# Inferring a repulsion exponent from viscosity readings

A purge line carries clean dry air between 280 K and 400 K. The dynamic viscosities $\mu$ below are made for this exercise and rounded as data are.

| $T$ (K) | $\mu$ (μPa s) |
|---|---|
| 280 | 17.5 |
| 310 | 19.0 |
| 340 | 20.2 |
| 370 | 21.5 |
| 400 | 22.9 |

Each reading has an independent fractional standard error $u=$ 0.5 %, rounding included. The temperatures are taken as exact.

The model replaces air by a dilute gas of one effective species with molecular mass $m$. Its molecules collide classically, elastically and in pairs, with the repulsive potential

$$V(r)=\frac{C}{r^{s}},\qquad C>0 .$$

The unknowns are the exponent $s$ and the viscosity level, which contains $C$. The task is to find both, with their errors.

## Step 1: find the length scale of a collision

Let $E$ be the kinetic energy of relative motion far from the collision, and $b$ the impact parameter. Energy and angular momentum conservation give the deflection angle

$$\chi=\pi-2b\int_{r_{\min}}^{\infty}\frac{dr}{r^{2}\sqrt{1-b^{2}/r^{2}-C/(E r^{s})}} ,$$

where $r_{\min}$ is the outermost zero of the expression under the root.

**Predict:** which length, built from $C$ and $E$, removes both from this integral?

It is the distance at which the potential equals $E$:

$$\ell=\left(\frac{C}{E}\right)^{1/s}.$$

With $r=\ell\rho$ and $b=\ell\beta$, the last term under the root becomes $\rho^{-s}$, and the middle one becomes $\beta^2/\rho^2$. For a given $s$, the angle $\chi$ is therefore a function of $\beta$ alone.

Viscosity depends on the transport cross-section

$$Q(E)=2\pi\int_0^\infty(1-\cos^2\chi)\,b\,db
=2\pi A_s\left(\frac{C}{E}\right)^{2/s},\qquad
A_s=\int_0^\infty \sin^2\chi\;\beta\,d\beta .$$

**Predict:** for which $s$ is $A_s$ finite?

At large $\beta$ the path is nearly straight. The sideways impulse divided by the initial momentum gives

$$\chi\simeq\beta^{-s}\,\frac{s}{2}\int_{-\infty}^{\infty}\frac{dz}{(1+z^2)^{s/2+1}} .$$

The integrand of $A_s$ then falls as $\beta^{1-2s}$, so the integral converges at large $\beta$ when $s>1$. At small $\beta$ it is bounded by $\beta$. The condition is $s>1$.

## Step 2: average over thermal collisions

The first Chapman–Enskog approximation for this gas is

$$\mu=\frac{5kT}{8\,\Omega},\qquad
\Omega=\sqrt{\frac{kT}{\pi m}}\int_0^\infty e^{-\gamma^2}\gamma^7\,Q(\gamma^2kT)\,d\gamma ,$$

where $k$ is Boltzmann's constant and $\gamma^2=E/(kT)$.

**Predict:** what power of $T$ comes out of the integral?

Inserting $Q$ brings out $(C/kT)^{2/s}$ and leaves a pure number:

$$\int_0^\infty e^{-\gamma^2}\gamma^{7-4/s}\,d\gamma=\tfrac12\,\Gamma\!\left(4-\tfrac2s\right).$$

Hence

$$\mu=\frac{5\sqrt{\pi m kT}}{8\pi A_s\,\Gamma(4-2/s)}\left(\frac{kT}{C}\right)^{2/s},$$

and the temperature dependence is

$$\boxed{\mu\propto T^{\,n},\qquad n=\frac12+\frac2s,\qquad s>1.}$$

Two cases mark the scale. For $s=4$, $\mu\propto T$. For hard spheres, write $C=\varepsilon\sigma^s$ with fixed energy $\varepsilon$ and diameter $\sigma$. As $s\to\infty$ the potential becomes a wall at $r=\sigma$, and $\mu\propto\sqrt T$.

## Step 3: turn the readings into a slope

Set $x_i=\ln(T_i/\mathrm{K})$ and let $y_i$ be the logarithm of the viscosity in μPa s. The law is then a straight line of slope $n$. Let $\bar x$ and $\bar y$ be the means over the $N=5$ readings, and let $d_i=x_i-\bar x$. To first order, each $y_i$ has standard error $u$, so the points carry equal weight. Least squares gives

$$\hat n=\frac{\sum_i d_i y_i}{S},\qquad S=\sum_i d_i^2 .$$

**Predict:** is the slope closer to $1/2$ or to $1$?

The readings give $S=$ 0.0795 and $\hat n=$ 0.743, which is closer to $1/2$. Inverting the exponent law gives

$$\hat s=\frac{2}{\hat n-1/2},$$

so $\hat s=$ 8.23. This satisfies $s>1$, as the derivation requires.

The line passes through $(\bar x,\bar y)$. The second parameter is therefore the viscosity $\mu_*=$ 20.1 μPa s at the geometric mean temperature $T_*=$ 337.3 K.

## Step 4: carry the errors through

Let $\delta_i$ be the error in $y_i$. The slope is linear in the $y_i$, so

$$\delta n=\frac{\sum_i d_i\delta_i}{S},\qquad
u_n^2=\frac{u^2\sum_i d_i^2}{S^2}=\frac{u^2}{S},\qquad u_n=\frac{u}{\sqrt S}.$$

This gives $u_n=$ 0.018. Both $n=1/2$ and $n=1$ lie more than 10 standard errors from $\hat n$. Within the model, the readings thus disfavour both hard spheres and $s=4$.

**Predict:** will the fractional error of $s$ be larger or smaller than that of $n$?

Differentiate the inversion:

$$\frac{ds}{dn}=-\frac{2}{(n-1/2)^2}=-\frac{s^2}{2},\qquad
u_s=\frac{s^2}{2}\,u_n,\qquad
\frac{u_s}{s}=\frac{n}{n-1/2}\,\frac{u_n}{n}.$$

The factor $n/(n-1/2)$ is 3.06 here, so the fractional error grows. The cause is the subtraction of $1/2$, which leaves the error unchanged but shrinks the quantity that carries it. The linear estimate is $s=$ 8.23 ± 0.60.

Mapping the endpoints $\hat n\pm u_n$ directly gives the interval from 7.67 to 8.88. Its upper arm is longer because $2/(n-1/2)$ is convex for $n>1/2$.

For the level, $\bar y$ has standard error $u/\sqrt N$. Its covariance with the slope is

$$\operatorname{cov}(\bar y,\hat n)=\frac{u^2}{NS}\sum_i d_i=0 .$$

So $\mu_*$ has a fractional standard error of 0.22 %, uncorrelated with that of $\hat n$.

**Predict:** what happens to $s$ if a calibration fault multiplies every viscosity by the same factor?

Every $y_i$ shifts by the same constant. Since $\sum_i d_i=0$, the slope and $s$ stay put, and $\mu_*$ takes up the whole factor.

## Step 5: test the fit and use it

The residuals are $r_i=y_i-\bar y-\hat n d_i$. Two parameters were fitted, so independent errors of equal variance give an expected sum of squares $(N-2)u^2$. The ratio of the actual sum to this expectation is 0.623. It is below 1, so the scatter gives no sign of a departure from the power law beyond the stated errors.

**Your turn:** predict the viscosity at 385 K and its standard error before reading on.

The fitted law and the uncorrelated errors give

$$\mu(T)=\mu_*\left(\frac{T}{T_*}\right)^{\hat n},\qquad
\left(\frac{u_\mu}{\mu}\right)^2=\frac{u^2}{N}+u_n^2\ln^2\frac{T}{T_*}.$$

At 385 K the result is 22.2 μPa s, with a fractional standard error of 0.32 %. This is smaller than the error of a single reading.

The plot below shows the readings with the fitted law and with the power laws for hard spheres and for $s=4$, all three drawn through $\mu_*=$ 20.1 μPa s at $T_*=$ 337.3 K. The readings follow the fitted curve, while the hard-sphere curve rises too slowly and the $s=4$ line too steeply.

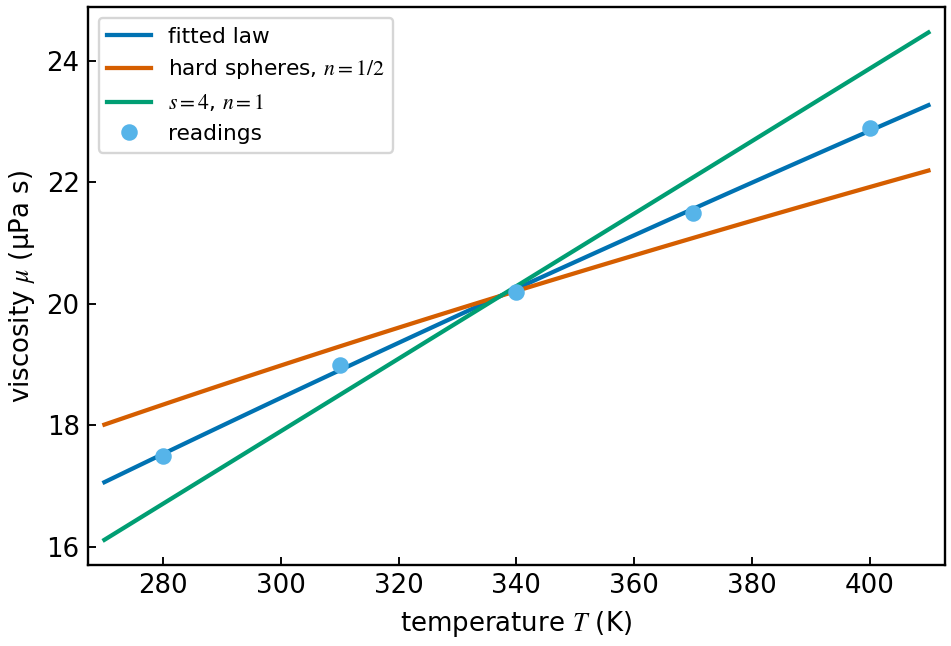

